\section{Readsorption correction with finite pumping speed}

\subsection{Premises and conventions}

A TiN-coated wall section of area $A$ carries adsorbed HCl at coverage $\theta$, the occupied fraction of $n_s$ sites per unit area. Its temperature follows the ramp $T=T_0+\beta t$ with $\beta>0$. The following premises define the model.

\begin{enumerate}
\item HCl adsorbs and desorbs as a molecule on a single site. Desorption is first order, with rate constant $k=\nu e^{-E/k_BT}$, where $\nu$ and the energy per molecule $E$ are constants.
\item The gas has uniform number density $n$ and a Maxwell distribution at the fixed temperature $T_g$ of the remaining chamber walls, which do not adsorb. Its mean speed is $v=\sqrt{8k_BT_g/(\pi m)}$, and the flux onto the section is $nv/4$.
\item An arriving molecule sticks with probability $s_0(1-\theta)$.
\item The pump removes $S_p n$ molecules per unit time. There is no other gas source or sink.
\item The gas is quasi-steady: in a chamber of volume $V$, the storage term $V\,dn/dt$ is dropped against $S_pn$.
\end{enumerate}

\subsection{The net desorption rate}

Counting molecules on the section and in the gas gives
\begin{equation}
n_s\frac{d\theta}{dt}=-n_sk\theta+\frac{s_0(1-\theta)nv}{4},
\end{equation}
\begin{equation}
V\frac{dn}{dt}=An_sk\theta-\frac{As_0(1-\theta)nv}{4}-S_pn .
\end{equation}
By premise 5 the left side of the second balance is set to zero. Solving for $n$ yields
\begin{equation}
n=\frac{An_sk\theta}{S_p+As_0(1-\theta)v/4}
=\frac{An_s}{S_p}\,\frac{k\theta}{1+g(1-\theta)},
\qquad g=\frac{s_0Av}{4S_p}.
\end{equation}
The dimensionless number $g$ compares the capture of gas by the empty section with its removal by the pump. Inserting $n$ into the surface balance gives the net rate $r=-d\theta/dt$:
\begin{equation}
r=k\theta\left[1-\frac{g(1-\theta)}{1+g(1-\theta)}\right]
=\frac{k\theta}{1+g(1-\theta)} .
\end{equation}
The subtracted fraction,
\begin{equation}
\phi=\frac{g(1-\theta)}{1+g(1-\theta)},
\end{equation}
is the ratio of the readsorption flux to the desorption flux. Comparing the expressions for $n$ and $r$ also gives $S_pn=An_sr$, so the gas density follows the net rate.

\subsection{Large $g$: pumping on an adsorption balance}

With $g(1-\theta)\gg1$ the net rate becomes
\begin{equation}
r\simeq\frac{k\theta}{g(1-\theta)}=\frac{S_p}{An_s}\,n_b,
\qquad
n_b=\frac{4n_sk\theta}{s_0v(1-\theta)} .
\end{equation}
Here $n_b$ is the density at which adsorption and desorption balance, as follows from setting $d\theta/dt=0$ in the surface balance. The pump therefore removes gas at the balance density.

To see what this does to the temperature dependence, let sticking be activated for the moment, $s_0\propto e^{-E_a/k_BT}$. Then $g$ carries the same factor. Differentiating $\ln r$ at fixed $\theta$ and $T_g$ gives
\begin{equation}
E_{\mathrm{app}}=-\left.\frac{\partial\ln r}{\partial(1/k_BT)}\right|_{\theta}
=E-\phi E_a .
\end{equation}
The apparent energy passes from $E$ at $\phi=0$ to $E-E_a$ as $\phi\to1$. The second value is the difference between the desorption and adsorption barriers, and it also governs $n_b$.

If the gas is taken at the wall temperature, $T_g=T$, the balance is Langmuir adsorption equilibrium. Its pressure $p=n_bk_BT$ varies at fixed $\theta$ as $T^{1/2}e^{-(E-E_a)/k_BT}$, because $v\propto T^{1/2}$. The isosteric heat is then
\begin{equation}
q_{\mathrm{st}}=k_BT^2\left.\frac{\partial\ln p}{\partial T}\right|_\theta
=E-E_a+\tfrac12k_BT .
\end{equation}
Thus $E-E_a$ is the equilibrium quantity $q_{\mathrm{st}}-k_BT/2$.

\subsection{Coverage and peak condition}

From here on $s_0$ is constant, so $E_a=0$ and $g$ does not change during the ramp. Write $D=1+g(1-\theta)$. Separating variables in $-d\theta/dt=k\theta/D$ and integrating from the initial coverage $\theta_0$ gives
\begin{equation}
(1+g)\ln\frac{\theta_0}{\theta}-g(\theta_0-\theta)=K(T),
\qquad
K(T)=\frac{\nu}{\beta}\int_{T_0}^{T}e^{-E/k_BT'}\,dT' .
\end{equation}
The integral is $J(T)-J(T_0)$ with
\begin{equation}
J(T)=T e^{-E/k_BT}+\frac{E}{k_B}\,\mathrm{Ei}\!\left(-\frac{E}{k_BT}\right),
\end{equation}
since differentiation of $J$ returns $e^{-E/k_BT}$.

For the peak, write $r=kf$ with $f=\theta/D$. The quotient rule gives
\begin{equation}
\frac{df}{d\theta}=\frac{D+g\theta}{D^2}=\frac{1+g}{D^2}.
\end{equation}
Using $d\theta/dt=-kf$ and $d\ln k/dt=\beta E/(k_BT^2)$,
\begin{equation}
\frac{d\ln r}{dt}=\frac{\beta E}{k_BT^2}-k\frac{1+g}{D^2}
=\frac{\beta E}{k_BT^2}(1-h),
\end{equation}
\begin{equation}
h=\kappa\,\frac{1+g}{D^2},
\qquad \kappa=\frac{k\,k_BT^2}{\beta E}.
\end{equation}
A stationary rate requires $h=1$, or
\begin{equation}
\frac{E}{k_BT_p^2}=\frac{\nu}{\beta}\,e^{-E/k_BT_p}\,
\frac{1+g}{[1+g(1-\theta_p)]^2}.
\end{equation}
At $g=0$ this is the Redhead condition for first-order desorption.

\subsection{The peak temperature rises with $A/S_p$}

Assume $0<\theta_0\le1/2$ and $\kappa(T_0)<1$. The proof has two parts: at fixed $T$, $h$ falls with $g$; and along a ramp, $h$ crosses one a single time.

\emph{Dependence on $g$.} Let $Q=(1+g)/D^2$ and $M=\ln(\theta_0/\theta)-(\theta_0-\theta)$. At fixed $\theta$,
\begin{equation}
\frac{\partial\ln Q}{\partial g}
=-\frac{1-2\theta+g(1-\theta)}{(1+g)D},
\qquad
\frac{\partial\ln Q}{\partial\theta}=\frac{2g}{D}.
\end{equation}
At fixed $T$ the value of $K$ is fixed, and implicit differentiation of the coverage equation gives $\partial\theta/\partial g=\theta M/D$. The total derivative at fixed $T$ is therefore
\begin{equation}
\frac{d\ln Q}{dg}
=-\frac{D[1-2\theta+g(1-\theta)]-2g(1+g)\theta M}{(1+g)D^2}.
\end{equation}
Since $\partial M/\partial\theta_0=1/\theta_0-1>0$, $M$ is bounded by its value at $\theta_0=1/2$. With $\ln y\le y-1$ for $y=1/(2\theta)$,
\begin{equation}
2\theta M\le2\theta\left[\frac1{2\theta}-1-\frac12+\theta\right]
=(1-\theta)(1-2\theta).
\end{equation}
The numerator in $d\ln Q/dg$, without its leading minus sign, is thus at least
\begin{equation}
\begin{aligned}
&D[1-2\theta+g(1-\theta)]-g(1+g)(1-\theta)(1-2\theta)\\
&\qquad=1-2\theta+g(1-\theta)+g^2\theta(1-\theta),
\end{aligned}
\end{equation}
which is positive for $g>0$. Because $\kappa$ does not contain $g$, $h$ decreases strictly with $g$ at fixed $T$.

\emph{Single crossing.} At $T_0$, $h\le\kappa(T_0)<1$, because $h=\kappa$ at $g=0$ and $h$ falls with $g$. At high $T$, $D\le1+g$ gives $h\ge\kappa/(1+g)$, which grows without bound. So $h$ reaches one. Using $dD/dt=gr=gk\theta/D$,
\begin{equation}
\frac{d\ln h}{dt}=\beta\left[\frac{2}{T}+\frac{E}{k_BT^2}
\left(1-\frac{2g\theta h}{1+g}\right)\right].
\end{equation}
At $h=1$ and $\theta\le1/2$ the inner bracket is positive. Every crossing is upward, so there is a single one, and it is the maximum of $r$.

Raising $g$ lowers the whole curve $h(T)$ and moves its crossing to higher $T$. At fixed $s_0$ and $v$, $g\propto A/S_p$. Hence $T_p$ rises with $A/S_p$.

In the limit $\theta_0\to0$, $D\to1+g$ and the peak condition reduces to $\kappa(T_p)=1+g$. Differentiating its logarithm gives
\begin{equation}
\frac{dT_p}{d\ln(1+g)}=\frac{T_p}{2+E/(k_BT_p)} .
\end{equation}

\subsection{Illustration: HCl on a TiN-coated reactor wall}

Consider a model wall section with $A=$ 0.5 m$^2$ in a chamber with $V=$ 0.02 m$^3$. The gas is at $T_g=$ 300 K, and the ramp starts at $T_0=$ 300 K with $\beta=$ 1 K s$^{-1}$. The HCl mass is 36.46 amu. The assumed surface parameters are $E=$ 1.0 eV, $\nu=$ 10¹³ s$^{-1}$, $s_0=$ 0.1, $\theta_0=$ 0.5 and $n_s=$ 10¹⁸ m$^{-2}$. The results are therefore those of the model, not measured properties of HCl on TiN.

The mean speed is $v=$ 417 m s$^{-1}$. For each pumping speed, the peak condition gives $D=\sqrt{(1+g)\kappa(T)}$ and $\theta=(1+g-D)/g$. Substitution into the coverage equation leaves one equation for $T_p$. For $g=0$, $T_p$ follows from $\kappa=1$ and $\theta_p=\theta_0e^{-K(T_p)}$.

\begin{center}
\begin{tabular}{lllll}
\hline
$S_p$ (m$^3$ s$^{-1}$) & $g$ & $T_p$ (K) & $\theta_p$ & $\phi$ at peak\\
\hline
limit $S_p\to\infty$ & 0 & 358.8 & 0.195 & 0\\
1 & 5.22 & 374.6 & 0.205 & 0.806\\
0.1 & 52.2 & 399.7 & 0.207 & 0.976\\
\hline
\end{tabular}
\end{center}

At the lower pumping speed the peak lies 40.8 K above the limit without readsorption, although $E$ and $\nu$ are the same. The peak density $n=An_sr/S_p$ corresponds to a pressure $nk_BT_g=$ 2.48 × 10⁻⁴ Pa.

How does the pumping speed change the desorption curve of one and the same surface? The plot shows the net rate $r$ during the ramp for the three cases of the table, with $E=$ 1.0 eV, $\nu=$ 10¹³ s$^{-1}$, $\theta_0=$ 0.5, $s_0=$ 0.1, $A=$ 0.5 m$^2$ and $\beta=$ 1 K s$^{-1}$ held fixed. As $S_p$ falls, the peak moves to higher temperature and becomes lower and broader.

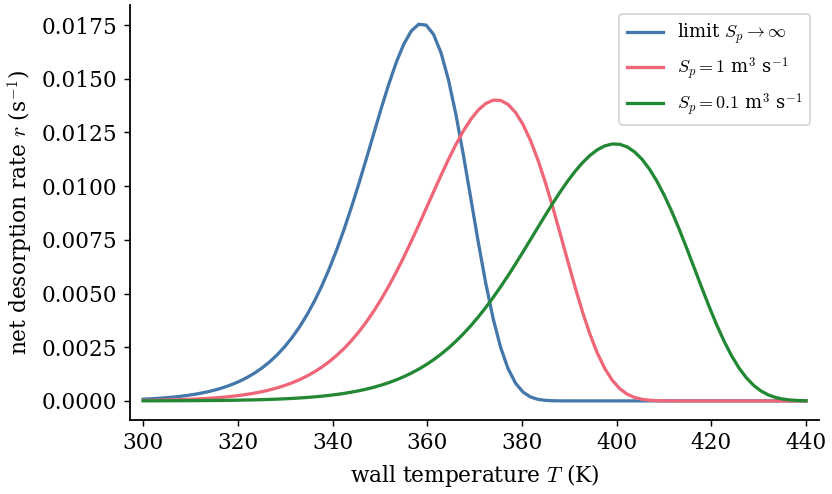

The quasi-steady premise can be checked on the rising side of the peak. There $0\le h\le1$, so $0\le d\ln n/dt\le\beta E/(k_BT_0^2)$. The dropped ratio $V(dn/dt)/(S_pn)$, evaluated with the quasi-steady solution, is at most 0.0258 at the lower pumping speed.